\paragraph{Premises and signs.}
An n-channel access transistor joins the storage node to a bitline held at the level being written, $V_s=V_1$ or $V_0$, with $V_1>V_0$. Voltages refer to ground; body and cell plate have fixed bias. The constant capacitance $C_s$ joins the node to fixed potentials, and the constant overlap $C_{ov}$, not included in $C_s$, joins it to the wordline. Drops count as positive.

The threshold is linearised as $V_T(V_s)=V_{T0}+(n-1)V_s$. The wordline falls from $V_{PP}>V_c(V_1)$ to $V_{NN}<V_c(V_0)$, where
\begin{equation}
V_c(V_s)=V_s+V_T(V_s)=V_{T0}+nV_s \label{cut}
\end{equation}
is the cut-off level. The fall is slow enough for the bitline to hold the node at $V_s$ until cut-off. Thereafter the transistor carries no current, and the wordline acts on the node through $C_{ov}$ alone. Let $k=C_{ov}/(C_s+C_{ov})$, with $nk<1$.

\paragraph{Wrong attempt: ``one wordline, one drop''.}
Both cells see the same wordline, so the cut-off level of the zero is used for both:
\begin{equation}
\Delta V_1=\Delta V_0=k\,[V_c(V_0)-V_{NN}]. \label{bad}
\end{equation}
The drops cancel, and the separation stays at $V_1-V_0$. This answer is wrong.

\paragraph{The symptom: charge from nowhere.}
Up to a constant, the node charge is $Q=C_sV+C_{ov}(V-V_{WL})$, where $V$ is the node voltage and $V_{WL}$ the wordline voltage. For the stored one, compare $Q$ at its cut-off, $V_{WL}=V_c(V_1)$, with $Q$ at the end according to (\ref{bad}):
\begin{equation}
Q_{end}-Q_{cut}=C_{ov}\,n\,(V_1-V_0)>0.
\end{equation}
The node has gained charge through a transistor that is off.

\paragraph{The faulty line.}
It is the first equality in (\ref{bad}). By (\ref{cut}), the one is cut off at a wordline level higher by $n(V_1-V_0)$. Its node therefore floats over a longer part of the fall.

\paragraph{The mended derivation.}
After cut-off $Q$ is constant, so $(C_s+C_{ov})\,dV=C_{ov}\,dV_{WL}$. Integration from $V_c(V_s)$ down to $V_{NN}$ gives
\begin{equation}
\Delta V(V_s)=k\,[V_s+V_T(V_s)-V_{NN}]. \label{good}
\end{equation}
The node now lies below the bitline and acts as the source. The gate overdrive $V_{WL}-V_{T0}-nV$ changes by $(1-nk)\,dV_{WL}<0$, so the transistor stays off. Subtracting (\ref{good}) for the two levels gives the loss of separation and the final separation $S$:
\begin{equation}
\Delta V(V_1)-\Delta V(V_0)=kn(V_1-V_0),\qquad
S=(1-kn)(V_1-V_0).
\end{equation}

\paragraph{The size of the error.}
Take a model planar cell with $C_s=25$ fF, $C_{ov}=0.3$ fF, $V_1=1.5$ V, $V_0=0$ V, $V_{PP}=3.0$ V and $V_{NN}=-0.3$ V. The assumed transistor parameters are $V_{T0}=0.7$ V and $n=1.2$.

The wrong attempt lowers both levels by 11.9 mV. In fact the zero drops by 11.9 mV and the one by 33.2 mV. The separation is 1478.7 mV, not 1500.0 mV: the wrong attempt overstates it by 21.3 mV. The spurious charge in the symptom is 0.540 fC.

The drop of the node voltage below its written level is plotted against the wordline voltage $V_{WL}$ for both stored levels, with $C_s=25$ fF, $C_{ov}=0.3$ fF, $V_1=1.5$ V, $V_0=0$ V, $V_{T0}=0.7$ V and $n=1.2$ held fixed. The fall of the wordline runs from right to left: the one starts to drop at 2.5 V, the zero only at 0.7 V. From there on the two lines are parallel, and the gap of 21.3 mV between them remains to the end of the fall.

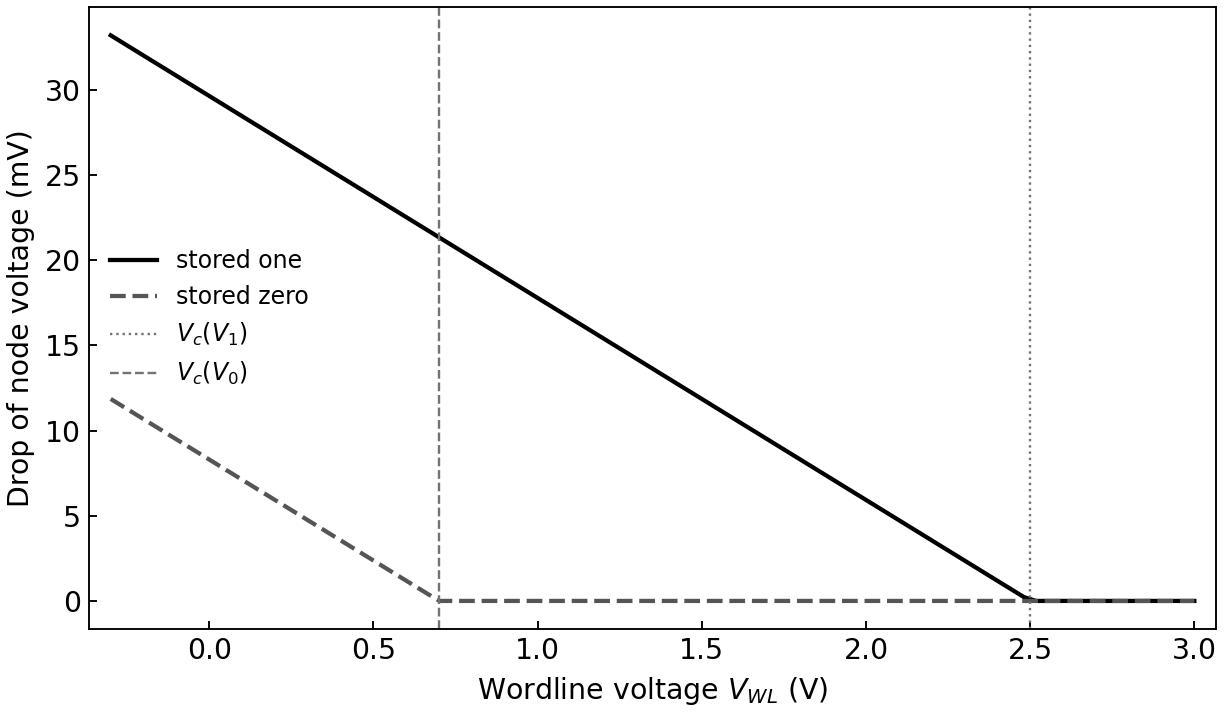

